# H₂ and D₂ solubility in silica: dropping the harmonic cage

## Model

An ideal gas equilibrates with $n_s$ identical, rigid, sparsely occupied cages per unit volume. Rotation and internal vibration are unchanged from the gas, so they cancel. Both isotopes feel the same smooth, confining potential $V(r)-E_b$, with $V(0)=0$. Equating chemical potentials gives the solubility, defined as dissolved over gas concentration:

$$S=n_s\Lambda^3 q\,e^{E_b/kT},\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}},$$

where $q$ is the centre-of-mass partition function in $V$. Classically $q_{\rm cl}=\Lambda^{-3}\int e^{-V/kT}d^3r$, so the mass $m$ cancels for any cage shape.

To order $\hbar^2$, the high-temperature Wigner–Kirkwood expansion gives

$$q=q_{\rm cl}\left[1-\frac{\hbar^2\langle\nabla^2V\rangle}{24m(kT)^2}\right],$$

with brackets denoting the classical thermal average. The light-to-heavy ratio is then

$$R=\frac{S_l}{S_h}=1-\frac{\hbar^2\langle\nabla^2V\rangle}{24m_l(kT)^2}\left(1-\frac{m_l}{m_h}\right).$$

Integration by parts gives $\langle\nabla^2V\rangle=\langle|\nabla V|^2\rangle/kT>0$. At this order the heavier isotope therefore dissolves more, whether or not the cage is harmonic.

## Where harmonicity enters

For $V=\kappa r^2/2$, the Laplacian is the constant $3\kappa$. With $2\pi\nu_l=\sqrt{\kappa/m_l}$ and $u=h\nu_l/kT$,

$$R=1-\Delta_0,\qquad \Delta_0=\frac{u^2}{8}\left(1-\frac{m_l}{m_h}\right).$$

The assumption thus replaces the thermally averaged curvature by the curvature at the cage centre.

## The first correction

Let the walls stiffen over a length $a$, keeping $\kappa$ and hence $\nu_l$ fixed:

$$V=\frac{\kappa r^2}{2}\left(1+\frac{r^2}{a^2}\right),\qquad \nabla^2V=3\kappa+\frac{10\kappa r^2}{a^2}.$$

Define $x=r\sqrt{\kappa/kT}$ and $\varepsilon=kT/\kappa a^2$, so that $V/kT=(x^2+\varepsilon x^4)/2$. Then

$$R=1-G\Delta_0,\qquad G=1+\frac{10}{3}\varepsilon\langle x^2\rangle,$$

where the average has weight $x^2e^{-(x^2+\varepsilon x^4)/2}$ on $x\ge0$.

At $\varepsilon=0$ the moments $\langle x^2\rangle$, $\langle x^4\rangle$ and $\langle x^6\rangle$ are 3, 15 and 105. Expanding the weight for $\varepsilon\ll1$ gives

$$\langle x^2\rangle=3-\frac{\varepsilon}{2}(105-3\cdot15)+\dots=3-30\varepsilon+\dots,$$

so $G=1+10\varepsilon-100\varepsilon^2+\dots$ The first correction to the ratio is

$$\delta R=-10\varepsilon\Delta_0=-\frac{5\hbar^2}{4m_la^2kT}\left(1-\frac{m_l}{m_h}\right).$$

It is independent of $\kappa$ and falls as $1/T$, whereas $\Delta_0$ falls as $1/T^2$.

## Size at 800 °C

Take masses of 2.016 amu for H₂ and 4.028 amu for D₂. Assume a model cage with an H₂ mode of 400 cm⁻¹ and a stiffening length of 0.2 nm. Then $u$ = 0.536, $\kappa$ = 19.0 N/m and $\varepsilon$ = 0.0195.

| Treatment, to order $\hbar^2$ | $G$ | $1-R$ (%) | $R$ |
|---|---|---|---|
| Harmonic | 1 | 1.80 | 0.9820 |
| First order in $\varepsilon$ | 1.195 | 2.15 | 0.9785 |
| $\langle x^2\rangle$ integrated numerically | 1.168 | 2.10 | 0.9790 |

The first correction enlarges the isotope effect $1-R$ by 19% of its harmonic value; including all orders in $\varepsilon$ reduces this to 17%. In this model cage, stiffer walls raise the solubility deficit of H₂ relative to D₂ by 0.30 percentage points.

The isotope effect grows steadily above its harmonic value as the walls stiffen, as the plot of $G$ against $\varepsilon$ shows; to order $\hbar^2$, this curve is the same for all masses and temperatures. The numerical result lies below the first-order line and above the second-order expansion, and both gaps widen with $\varepsilon$. At the marked $\varepsilon$ = 0.0195 of the model cage at 800 °C, the first-order term already gives a fair estimate, $G$ = 1.195 against 1.168.

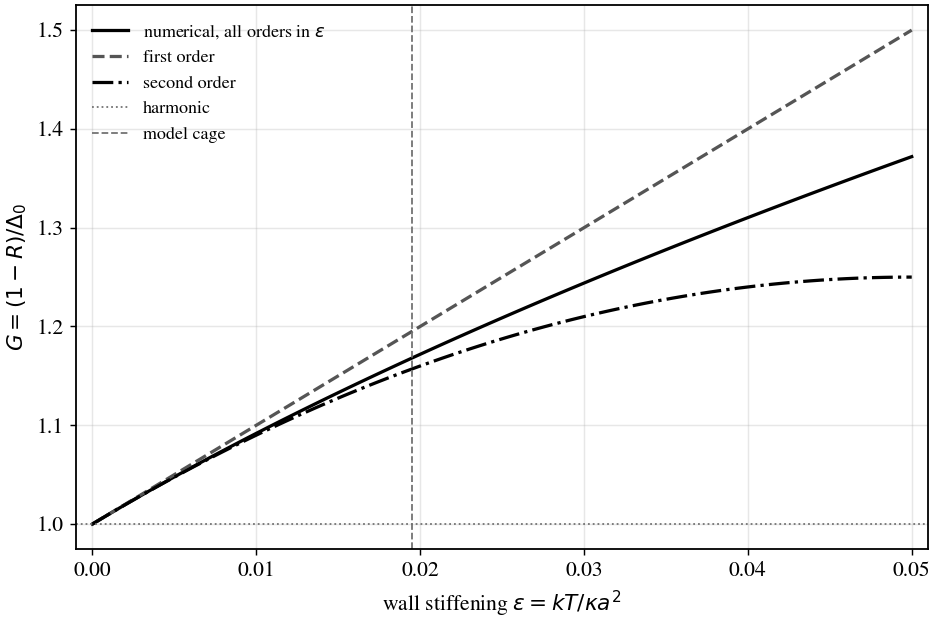

